Dear Marta,

On a semiconductor wafer heated in vacuum, adatoms leave the terraces, the steps replace them, and the steps recede. I derive here the speed of such steps for a regular train of spacing $l$. The result is
\begin{equation}
v = 2 s x_s\,(F-F_{\rm eq})\tanh\frac{l}{2x_s},\qquad x_s=\sqrt{D\tau},\qquad F_{\rm eq}=\frac{c_{\rm eq}}{\tau},
\label{main}
\end{equation}
and sublimation into vacuum is the case $F=0$. The symbols are defined in the premises below.

\section*{Premises and conventions}

\begin{enumerate}
\item The steps are straight, parallel, equally spaced and one atomic layer high. The surface descends towards $+x$. A layer contains one atom per area $s$. A positive $v$ means motion towards $+x$, which is growth, and a negative $v$ means recession.
\item Adatoms on the terraces have a density $c(x,t)$ per unit area, treated as a continuous function that does not vary along the steps. They diffuse with coefficient $D$, desorb after a mean lifetime $\tau$, and arrive from the vapour at a rate $F$ per unit area. All three quantities are uniform and constant. Adatoms do not interact, and no islands or pits form on the terraces.
\item Steps exchange atoms with both adjoining terraces so readily that $c=c_{\rm eq}$ on either side of each step, where $c_{\rm eq}$ is the adatom density in equilibrium with the step. Steps gain and lose atoms through the terraces alone.
\item The density profile is first computed as if the steps stood still. I remove this premise later.
\end{enumerate}

\section*{The density on a terrace}

The diffusion flux is $-D\,\partial c/\partial x$. Conservation of adatoms in a short interval of terrace therefore gives
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2}-\frac{c}{\tau}+F .
\label{cons}
\end{equation}
With the steps held still and the profile stationary, the left side vanishes. Primes denote derivatives with respect to $x$:
\begin{equation}
Dc''-\frac{c}{\tau}+F=0 .
\label{stat}
\end{equation}
Place the origin in the middle of a terrace, so that its edges lie at $x=\pm l/2$. The constant $c=F\tau$ is a particular solution. The difference $c-F\tau$ obeys $x_s^2(c-F\tau)''=c-F\tau$ with $x_s^2=D\tau$, so the general solution is
\begin{equation}
c=F\tau+A\cosh\frac{x}{x_s}+B\sinh\frac{x}{x_s}.
\end{equation}
The two edges have the same density. Subtracting the two boundary conditions gives $2B\sinh(l/2x_s)=0$, hence $B=0$. Either condition then fixes $A$, and
\begin{equation}
c(x)=F\tau+(c_{\rm eq}-F\tau)\,\frac{\cosh(x/x_s)}{\cosh(l/2x_s)} .
\label{profile}
\end{equation}
If $F=c_{\rm eq}/\tau$, the profile is flat at $c_{\rm eq}$ and no atoms flow to or from the steps. This flux is the equilibrium flux $F_{\rm eq}$.

\section*{From the flux to the step speed}

Consider a step at position $X(t)$ inside a fixed interval $x_1<X<x_2$. To its left lies the upper terrace, which contains one more crystal layer than the lower terrace. Apart from a constant, the number of atoms per unit step length in the interval is
\begin{equation}
N=\frac{X-x_1}{s}+\int_{x_1}^{X}c\,dx+\int_{X}^{x_2}c\,dx .
\end{equation}
Let $c_-$ and $c_+$ be the densities immediately to the left and right of the step. Differentiation gives
\begin{equation}
\frac{dN}{dt}=\frac{v}{s}+v\,(c_--c_+)+\int_{x_1}^{x_2}\frac{\partial c}{\partial t}\,dx .
\end{equation}
The same rate equals the inflow through the ends of the interval plus the net supply from the vapour. Let both ends approach the step. The integrals then vanish, and what remains is
\begin{equation}
\frac{v}{s}+v\,(c_--c_+)=-D\,c'_-+D\,c'_+ .
\label{jump}
\end{equation}
The third premise sets $c_-=c_+=c_{\rm eq}$, so the second term on the left cancels. This cancellation does not require a slow step.

The terrace on the left meets the step at its own right edge, and the terrace on the right meets it at its own left edge. Since all terraces carry the same profile,
\begin{equation}
v=sD\left[c'(-l/2)-c'(l/2)\right].
\label{balance}
\end{equation}
From (\ref{profile}),
\begin{equation}
c'(\pm l/2)=\mp\frac{F\tau-c_{\rm eq}}{x_s}\tanh\frac{l}{2x_s}.
\end{equation}
The two terraces contribute equally, which produces the factor 2:
\begin{equation}
v=\frac{2sD}{x_s}(F\tau-c_{\rm eq})\tanh\frac{l}{2x_s}.
\end{equation}
Because $D\tau=x_s^2$, we have $D(F\tau-c_{\rm eq})/x_s=x_s(F-F_{\rm eq})$, and (\ref{main}) follows.

Integrating (\ref{stat}) across a terrace and using (\ref{balance}) gives
\begin{equation}
\frac{v}{s}=\int_{-l/2}^{l/2}\left(F-\frac{c}{\tau}\right)dx .
\label{global}
\end{equation}
The net number of atoms supplied to one terrace equals the number built into one step. Inserting (\ref{profile}) makes the integrand $(F-F_{\rm eq})\cosh(x/x_s)/\cosh(l/2x_s)$, whose integral is $2x_s(F-F_{\rm eq})\tanh(l/2x_s)$. This is (\ref{main}) again.

\section*{Close steps and isolated steps}

Write $\lambda=l/(2x_s)$. For small $\lambda$, $\tanh\lambda=\lambda-\lambda^3/3+\dots$, so
\begin{equation}
v=s\,l\,(F-F_{\rm eq})\left(1-\frac{l^2}{12x_s^2}+\dots\right),\qquad l\ll x_s .
\label{close}
\end{equation}
To leading order the density stays at $c_{\rm eq}$ across the terrace, and the step collects the net supply of the full width $l$.

For large spacing, the identity $\tanh\lambda=1-2/(e^{2\lambda}+1)$ gives
\begin{equation}
v\to 2s\,x_s\,(F-F_{\rm eq}),\qquad l\gg x_s ,
\label{isolated}
\end{equation}
with a relative deviation that decays as $2e^{-l/x_s}$. An isolated step thus has an effective collecting width $x_s$ on each side.

\section*{Letting the steps move}

Now drop the fourth premise. Let the whole train travel at constant speed $v$ and let $x$ be measured from the middle of a moving terrace. A profile that is stationary in this frame satisfies $\partial c/\partial t=-v\,c'$ in the laboratory frame, so (\ref{cons}) becomes
\begin{equation}
Dc''+v\,c'-\frac{c}{\tau}+F=0 .
\end{equation}
Define
\begin{equation}
\xi=\frac{x}{x_s},\qquad p=\frac{v x_s}{2D},\qquad u=\frac{c-F\tau}{c_{\rm eq}-F\tau}
\end{equation}
for $F\neq F_{\rm eq}$. Multiplication by $\tau$ and use of $x_s^2=D\tau$ give
\begin{equation}
\frac{d^2u}{d\xi^2}+2p\frac{du}{d\xi}-u=0,\qquad u(\pm\lambda)=1 .
\end{equation}
The trial function $e^{r\xi}$ requires $r=-p\pm\mu$ with $\mu=\sqrt{1+p^2}$. Matching both edges yields
\begin{equation}
u=e^{-p\xi}\left[\frac{\cosh p\lambda}{\cosh\mu\lambda}\cosh\mu\xi+\frac{\sinh p\lambda}{\sinh\mu\lambda}\sinh\mu\xi\right].
\end{equation}
The balance (\ref{balance}) still holds, because the density is the same on both sides of the step. It needs the difference of the edge slopes. The terms $-pu$ in the two slopes cancel, and the rest is
\begin{align}
\left.\frac{du}{d\xi}\right|_{\lambda}-\left.\frac{du}{d\xi}\right|_{-\lambda}
&=2\mu\left[\cosh^2(p\lambda)\tanh(\mu\lambda)-\sinh^2(p\lambda)\coth(\mu\lambda)\right]\nonumber\\
&=2\mu\,\frac{\cosh 2\mu\lambda-\cosh 2p\lambda}{\sinh 2\mu\lambda}\equiv 2G(p,\lambda).
\end{align}
The second line follows on bringing both terms over the common denominator $\sinh\mu\lambda\cosh\mu\lambda$. Therefore
\begin{equation}
v=2s x_s(F-F_{\rm eq})\,G(p,\lambda),\qquad p=s\tau(F-F_{\rm eq})\,G(p,\lambda).
\label{moving}
\end{equation}
The second relation is the first multiplied by $x_s/(2D)$. At $p=0$ we have $\mu=1$ and $G=(\cosh2\lambda-1)/\sinh2\lambda=\tanh\lambda$, which restores (\ref{main}). Since $G$ is even in $p$, the correction due to step motion begins at order $p^2$. In vacuum the prefactor in the relation for $p$ is $-s\,c_{\rm eq}$, the negative of the equilibrium adatom coverage. That coverage therefore controls how much the motion of the steps matters.

\section*{The diffusion length in terms of energies}

To bring in temperature, take a square net of adsorption sites with spacing $a$ and one atom per site in a full layer, so $s=a^2$. Let an adatom hop to each of its four neighbours at the rate $k=\nu e^{-E_{\rm diff}/k_BT}$. Along $x$ it makes on average $2k$ hops per unit time. These hops are independent and have zero mean, so each adds $a^2$ to the mean squared displacement, which grows as $2ka^2t$. Comparison with the diffusion law $2Dt$ gives $D=a^2k$. Let desorption have the same attempt frequency, $1/\tau=\nu e^{-E_{\rm des}/k_BT}$. Then
\begin{equation}
x_s=\sqrt{D\tau}=a\exp\frac{E_{\rm des}-E_{\rm diff}}{2k_BT}.
\label{xs}
\end{equation}
The 2 in the exponent comes from the square root. If the two attempt frequencies differ, the right side acquires the square root of the ratio of the hopping frequency to the desorption frequency.

The length also has a direct meaning on a terrace without steps. The lifetimes are distributed as $e^{-t/\tau}/\tau$, and averaging $2Dt$ over them gives a mean squared displacement along $x$ of $2D\tau=2x_s^2$ before desorption.

\section*{Receding steps in vacuum}

Set $F=0$. Let $W$ be the energy needed to move an atom from a kink in a step to a terrace site, with no change in vibrational free energy. For a dilute adatom gas in equilibrium with the kinks, the coverage is
\begin{equation}
\theta=s\,c_{\rm eq}=e^{-W/k_BT}.
\end{equation}
Equation (\ref{main}) becomes
\begin{equation}
v=-\frac{2x_s}{\tau}\,e^{-W/k_BT}\tanh\frac{l}{2x_s}.
\label{sub}
\end{equation}
The minus sign says that the steps recede. When each step has retreated by one spacing, one layer has been removed, so the time per layer is $l/|v|$.

Two consequences bear on your measurements. First, suppose you measure $|v_1|$ at spacing $l$ and $|v_2|$ at spacing $2l$ at the same temperature. The double-angle formula gives
\begin{equation}
\frac{|v_2|}{|v_1|}=\frac{\tanh2\lambda}{\tanh\lambda}=\frac{2}{1+\tanh^2\lambda},
\label{ratio}
\end{equation}
and hence
\begin{equation}
x_s=\frac{l}{2\,{\rm artanh}\sqrt{2|v_1|/|v_2|-1}} .
\label{invert}
\end{equation}
The prefactor has dropped out, so neither $c_{\rm eq}$ nor $\tau$ need be known.

Second, the slope of an Arrhenius plot depends on the spacing. Let $\beta=1/(k_BT)$, hold $l$, $a$, $\nu$ and the energies fixed, and define $E_{\rm app}=-d\ln|v|/d\beta$. With $\Delta=E_{\rm des}-E_{\rm diff}$, the pieces are
\begin{equation}
\frac{d\ln x_s}{d\beta}=\frac{\Delta}{2},\quad \frac{d\ln\tau}{d\beta}=E_{\rm des},\quad \frac{d\lambda}{d\beta}=-\frac{\lambda\Delta}{2},\quad \frac{d\ln\tanh\lambda}{d\lambda}=\frac{2}{\sinh2\lambda}.
\end{equation}
Together they give
\begin{equation}
E_{\rm app}=W+E_{\rm des}-\frac{\Delta}{2}\left(1-\frac{2\lambda}{\sinh2\lambda}\right).
\label{eapp}
\end{equation}
For close steps this tends to $W+E_{\rm des}$, and for isolated steps to $W+(E_{\rm des}+E_{\rm diff})/2$.

\section*{A numerical illustration}

Take a model vicinal surface of an elemental semiconductor, held in vacuum at 1300 K with steps 800 nm apart. The following parameters are assumed: site spacing $a=$ 0.4 nm, attempt frequency $\nu=$ 10 per picosecond, $E_{\rm des}=$ 2.6 eV, $E_{\rm diff}=$ 1.0 eV and $W=$ 1.4 eV. The results below belong to this model.

The adatom lifetime is $\tau=$ 1.20 ms, and (\ref{xs}) gives $x_s=$ 505 nm. Hence $\lambda=$ 0.792 and $\tanh\lambda=$ 0.659. The equilibrium density at the steps is 23.4 adatoms per square micrometre. In the middle of a terrace the density falls to $1/\cosh\lambda$ of this value, or 75.2 per cent.

Equation (\ref{sub}) gives
\begin{equation}
v=\mbox{-2.07 nm/s}.
\end{equation}
The close-step formula (\ref{close}), taken to leading order, would give a recession speed of 2.49 nm/s, and the isolated-step formula (\ref{isolated}) would give 3.14 nm/s. The full result is smaller than both, as it must be because $\tanh\lambda<\lambda$ and $\tanh\lambda<1$ for $\lambda>0$. One layer disappears every 386 s.

How does the recession speed pass from the close-step to the isolated-step limit as the spacing grows? The plot shows $|v|$ against $l$ for this model in vacuum, with the temperature held at 1300 K and the other parameters as above, together with the leading-order close-step formula and the isolated-step formula. The change is gradual: the two limiting lines cross at $l=2x_s=$ 1010 nm, where the full result reaches only 76 per cent of their common value.

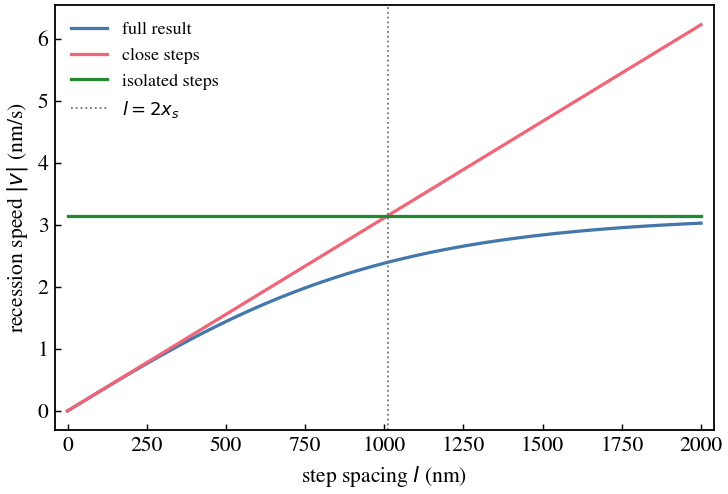

To check the effect of step motion, put $p=\theta q$ in (\ref{moving}), which gives $q=-G(\theta q,\lambda)$. This equation has a root between $-2$ and 0 that differs from $-\tanh\lambda$ by less than 0.001 per cent, so at this accuracy the still-step profile suffices for the model.

Doubling the spacing at the same temperature would raise the recession speed by the factor 1.39, from which (\ref{invert}) returns the value of $x_s$ above. The Arrhenius slope (\ref{eapp}) at the original spacing is 3.74 eV, between the close-step value of 4.00 eV and the isolated-step value of 3.20 eV.

Yours,\\
Henrik